Dear colleague,

The mean density of valley errors in a shuttle channel,

$$n_0=\frac{\Gamma(7/4)}{\pi L^{3/2}}\sqrt{\frac{2\hbar v}{S}},\tag{1}$$

rests on the assumption that the intervalley coupling has zero mean. Here $v$ is the transport speed, $S^2$ the variance of the coupling and $L$ its correlation length. A sharp interface adds to the random coupling a part $D_0$ that is the same all along the channel. I show below that this multiplies (1) by $\exp(-D_0^2/S^2)$, so that the first correction is a relative reduction by $D_0^2/S^2$. I then evaluate it for a model of your sharp-interface Si/SiGe well with $S$ = 40 µeV.

## The model

The dot moves at constant speed, so its position is $x=vt$. In the basis of the two valleys its Hamiltonian is

$$H=\frac12\begin{pmatrix}0&D^*\\ D&0\end{pmatrix},\qquad D(x)=D_0+\delta(x).$$

The local valley splitting is $|D|$, and $D$ is twice the intervalley matrix element. The random part $\delta$ is a stationary complex Gaussian process with $\langle\delta\rangle=0$, $\langle\delta(x)\delta(x')\rangle=0$ and

$$\langle\delta(x)\delta^*(x')\rangle=C(x-x'),\qquad C(x)=S^2e^{-x^2/2L^2}.$$

Its real and imaginary parts each have variance $S^2/2$. I take the interface to be flat, so that $D_0$ is constant, and I choose the relative phase of the valleys to make $D_0$ real and non-negative. The problem then has two dimensionless parameters,

$$\varepsilon=\frac{\hbar v}{SL},\qquad m=\frac{D_0}{S}.$$

An error is a transition between the two local eigenstates of $H$. I assume slow transport, $\varepsilon\ll1$, and describe the transitions as separate Landau-Zener passages at the deep minima of $|D|$, with their probabilities added. The density $n$ is the disorder average of that sum per unit length, taken to leading order in $\varepsilon$. These premises stay in force throughout. The one I drop is $m=0$.

## Where the zero mean enters

As the dot moves, $D(x)$ traces a curve in the complex plane, and a deep minimum of the splitting is a close approach of this curve to the origin. Near such a point $x_0$ I replace the curve by its tangent,

$$D(x)=e^{i\theta}\,[\,u\,(x-x_0)+ib\,].$$

The slope is $D'=ue^{i\theta}$ with $u>0$, and $b$ is the signed distance by which the tangent misses the origin. The splitting is then $\sqrt{b^2+u^2v^2t^2}$, with $t$ counted from the closest approach. For this linear sweep the Landau-Zener formula gives the transition probability

$$P(b,u)=\exp\left(-\frac{\pi b^2}{2\hbar vu}\right).\tag{2}$$

To count the passages I need the joint distribution of $D$ and $D'$ at one point. Their covariance is $C'(0)=0$, and they are jointly Gaussian, so they are independent. The slope has zero mean and variance $-C''(0)=S^2/L^2$. Its direction $\theta$ is therefore uniform, and its modulus has the density

$$\rho(u)=\frac{2uL^2}{S^2}\,e^{-u^2L^2/S^2}.\tag{3}$$

The constant $D_0$ drops out on differentiation, so (3) and the independence of value and slope hold for any $m$.

Now fix the slope. A closest approach lies within the next stretch $dx$, with miss distance in $db$, when the present value of $D$ lies in a rectangle of length $u\,dx$ along the tangent and width $db$ across it. This rectangle sits at $D=ibe^{i\theta}$. If $p(D)$ is the probability density of the coupling in the complex plane, the probability of that event is $p(ibe^{i\theta})\,u\,dx\,db$. Weighting each passage with (2) gives

$$n=\int_0^\infty du\,\rho(u)\,u\int_0^{2\pi}\frac{d\theta}{2\pi}\int_{-\infty}^{\infty}db\;p(ibe^{i\theta})\,P(b,u).\tag{4}$$

At a typical slope $u=S/L$, the factor $P$ confines $b$ to a range of order $S\sqrt\varepsilon$. To leading order in $\varepsilon$ I may thus replace $p$ by its value at the origin. The remaining integrals are

$$\int_{-\infty}^{\infty}P\,db=\sqrt{2\hbar vu},\qquad \int_0^\infty\rho(u)\,u^{3/2}\,du=\Gamma(7/4)\left(\frac SL\right)^{3/2},$$

and they give

$$n=\Gamma(7/4)\,\sqrt{2\hbar v}\left(\frac SL\right)^{3/2}p(0).\tag{5}$$

I have not yet used the value of the mean. It enters (5) through the single factor $p(0)$, the probability density for a vanishing coupling. With zero mean the Gaussian is centred on the origin, $p(0)=1/(\pi S^2)$, and (5) becomes (1).

## The correction

With a mean the Gaussian keeps its width and moves off the origin:

$$p(D)=\frac{1}{\pi S^2}\exp\left(-\frac{|D-D_0|^2}{S^2}\right).$$

Inserting its value at $D=0$ into (5) gives

$$n=n_0\,e^{-m^2}=n_0\left(1-\frac{D_0^2}{S^2}+\frac{D_0^4}{2S^4}-\dots\right).\tag{6}$$

The first correction is $\Delta n/n_0=-D_0^2/S^2$. It is negative, so at given $S$, $L$ and $v$ equation (1) is an upper bound on the leading-order density. The exponential form involves no expansion in $m$, and you can keep it when $D_0$ is comparable to $S$ or larger.

The mean makes close approaches rarer by the factor $e^{-m^2}$, while it leaves the distribution of their slopes unchanged. The dependence $n\propto\sqrt v$ therefore survives, and a measurement of that exponent cannot tell you whether a mean is present. It also follows that the speed at which you reach a given error density rises by the factor $e^{2m^2}$, provided the transport is still slow at the higher speed.

## How slow the transport has to be

Two steps leading to (5) acquire a dependence on $m$ in their conditions. The first is the replacement of $p$ by $p(0)$, because the origin now lies on the flank of the Gaussian. Along the line of integration in (4),

$$p(ibe^{i\theta})=p(0)\exp\left(-\frac{b^2+2bD_0\sin\theta}{S^2}\right).$$

Completing the square, with $\eta=2\hbar vu/(\pi S^2)$, I find

$$\int_{-\infty}^{\infty}p\,P\,db=p(0)\,\frac{\sqrt{2\hbar vu}}{\sqrt{1+\eta}}\,\exp\left(\frac{\eta\,m^2\sin^2\theta}{1+\eta}\right).\tag{7}$$

At $u=S/L$ we have $\eta=2\varepsilon/\pi$. Equation (7) reduces to the form used in (5) when both $\varepsilon$ and $\varepsilon m^2$ are small.

The second step is the replacement of the curve by its tangent. The second derivative $D''$ has variance $C''''(0)=3S^2/L^4$, covariance $C''(0)=-S^2/L^2$ with $\delta$, and none with the slope. At a close approach $\delta$ is near $-D_0$. Conditioned on that value, the Gaussian variable $D''$ has mean $D_0/L^2$ and variance $2S^2/L^4$, so its mean square is $(2+m^2)S^2/L^4$.

A passage extends over the distance $x_*=\sqrt{\hbar v/u}$, in which the dynamical phase $u(x-x_0)^2/(2\hbar v)$ grows to order one. The relative change of the slope over this distance is $|D''|x_*/u$, and at $u=S/L$ its mean square equals $\varepsilon(2+m^2)$. Both steps are thus covered by the condition

$$\varepsilon\,(2+m^2)\ll1,\tag{8}$$

which I take as the range of (6).

## The mean coupling of a sharp interface

To put a size on $m$ I use an envelope-function model of the well. Let $z$ be the growth direction, let the valleys lie at wave numbers $\pm k_0$, and let $\psi(z)$ be the real, normalised ground-state envelope in the disorder-averaged potential $U(z)$. To first order in the intervalley coupling,

$$D_0=2\left|\int U(z)\,\psi^2(z)\,e^{-2ik_0z}\,dz\right|.$$

I write $U=U_b+V$. The barrier is a step of height $U_0$, broadened to a width $w$:

$$U_b(z)=\frac{U_0}{2}\,\mathrm{erfc}\left(\frac{z}{\sqrt2\,w}\right),\qquad -U_b'(z)=\frac{U_0}{\sqrt{2\pi}\,w}\,e^{-z^2/2w^2}.$$

The electrostatic energy $V$ presses the electron against this barrier. Its mean slope defines the field $F$ through $\int V'\psi^2dz=eF$, where $e$ is the elementary charge. I assume that $\psi$ and $V$ vary slowly on the scales $w$ and $1/k_0$.

An integration by parts turns the integrand into $(U\psi^2)'e^{-2ik_0z}/(2ik_0)$. Under the assumption of slow variation, the leading contribution is the term $U_b'\,\psi^2(0)$. The Fourier transform of the Gaussian $U_b'$ then gives

$$D_0=\frac{U_0\psi^2(0)}{k_0}\,e^{-2k_0^2w^2}.$$

By Ehrenfest's theorem the mean force in a bound stationary state vanishes, $\int U'\psi^2dz=0$. With the same assumption this reads $U_0\psi^2(0)=eF$, and the barrier height drops out:

$$D_0=\frac{eF}{k_0}\,e^{-2k_0^2w^2}.\tag{9}$$

## The size of the correction

I take $S$ = 40 µeV and a speed of 1 m/s. The assumed parameters of the model are $L$ = 20 nm, $k_0$ = 9.5 nm⁻¹, $F$ = 5 × 10⁶ V/m and the four interface widths in the table. I hold $S$ and $L$ fixed as $w$ varies. The numbers that follow belong to this model.

The slowness parameter is $\varepsilon$ = 8.23 × 10⁻⁴, and the zero-mean formula (1) gives $n_0$ = 0.593 errors per µm. The prefactor in (9) is $eF/k_0$ = 526 µeV. Equations (9) and (6) then give:

| $w$ (nm) | $D_0$ (µeV) | $m^2$ | $n/n_0$ | $n$ (per µm) | $\varepsilon(2+m^2)$ |
|---|---|---|---|---|---|
| 0.20 | 0.385 | 9.27 × 10⁻⁵ | 0.9999 | 0.593 | 0.0016 |
| 0.15 | 9.07 | 0.0514 | 0.950 | 0.564 | 0.0017 |
| 0.12 | 39.1 | 0.957 | 0.384 | 0.228 | 0.0024 |
| 0.10 | 86.6 | 4.68 | 0.00925 | 0.00549 | 0.0055 |

The last column stays below one hundredth, so condition (8) is met in every row.

At $w$ = 0.15 nm the first correction predicts a reduction of 5.14 percent, against 5.01 percent from the full exponential. At $w$ = 0.12 nm the mean is close to $S$, and (1) overestimates the density by a factor of 2.60. In that well you could raise the speed to 6.77 m/s before the density returns to the value that (1) gives at 1 m/s; the left side of (8) would then be 0.016. At $w$ = 0.10 nm the truncated expression $1-m^2$ is negative, so you need the exponential, which lowers the density by a factor of 108.

The division between a small correction and a large one lies at $m=1$. For $eF>k_0S$, equation (9) places it at

$$w_*=\frac{1}{k_0}\sqrt{\frac12\ln\frac{eF}{k_0S}},$$

which is 0.119 nm here. Differentiating (6) with (9), at fixed $S$, $L$ and $F$, gives the sensitivity to the width,

$$\frac{d\ln n}{dw}=8k_0^2\,w\,m^2 .$$

At $w$ = 0.12 nm this is 82.9 per nm. To predict $n$ there to ten percent from (9), you would have to know $w$ to 0.0012 nm.

## Reading the correction from a map of the splitting

You can obtain $m$ without knowing $w$ if you map $|D|$ along a channel long enough for spatial averages to equal disorder averages. The Gaussian moments $\langle|\delta|^2\rangle=S^2$ and $\langle|\delta|^4\rangle=2S^4$ give

$$M_2=\langle|D|^2\rangle=S^2+D_0^2,\qquad M_4=\langle|D|^4\rangle=2S^4+4S^2D_0^2+D_0^4 .$$

These invert to

$$D_0^4=2M_2^2-M_4,\qquad S^2=M_2-D_0^2 ,\tag{10}$$

and the shape of the distribution is measured by the ratio

$$\frac{M_4}{M_2^2}=2-\left(\frac{m^2}{1+m^2}\right)^2 .$$

Suppose that you assume zero mean instead, and insert the root-mean-square splitting $\sqrt{M_2}=S\sqrt{1+m^2}$ for $S$ in (1), with the correct $L$. Since (1) varies as $S^{-1/2}$, your estimate $n_{\rm rms}$ is related to (6) by

$$\frac{n}{n_{\rm rms}}=(1+m^2)^{1/4}\,e^{-m^2}=1-\frac34m^2+\dots$$

This substitution absorbs a quarter of the first correction and leaves three quarters. The remaining error is of second order in $m$, whereas the moment ratio departs from 2 at fourth order. At $w$ = 0.15 nm the ratio $M_4/M_2^2$ is 1.9976, while $n/n_{\rm rms}$ is already 0.962. At $w$ = 0.12 nm the ratio is 1.76 and $n/n_{\rm rms}$ is 0.454. For that well, (10) returns $D_0$ = 39.1 µeV and $S$ = 40 µeV, and (6) gives 0.228 errors per µm in place of the 0.502 per µm that you would infer with zero mean.

The error density falls from nearly $n_0$ to almost nothing as the interface sharpens from 0.15 to 0.10 nm, and the estimate $n_{\rm rms}$ follows only a small part of this fall. The figure shows both relative to $n_0$, with $D_0$ from (9) at fixed $S$ = 40 µeV, $F$ = 5 × 10⁶ V/m and $k_0$ = 9.5 nm⁻¹. The truncated expression $1-m^2$ agrees with the exponential for broad interfaces but vanishes at $w_*$ = 0.119 nm; below that width it is negative, and I draw it as zero.

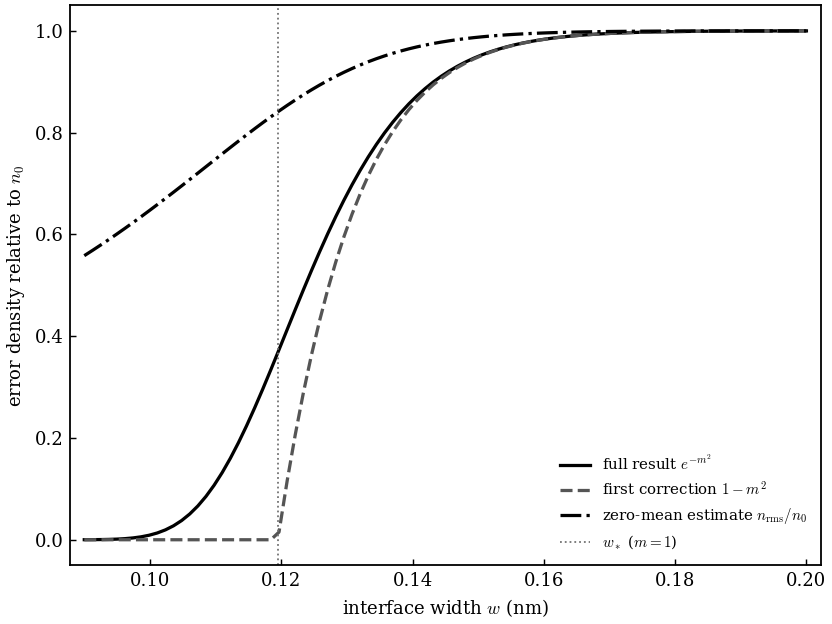

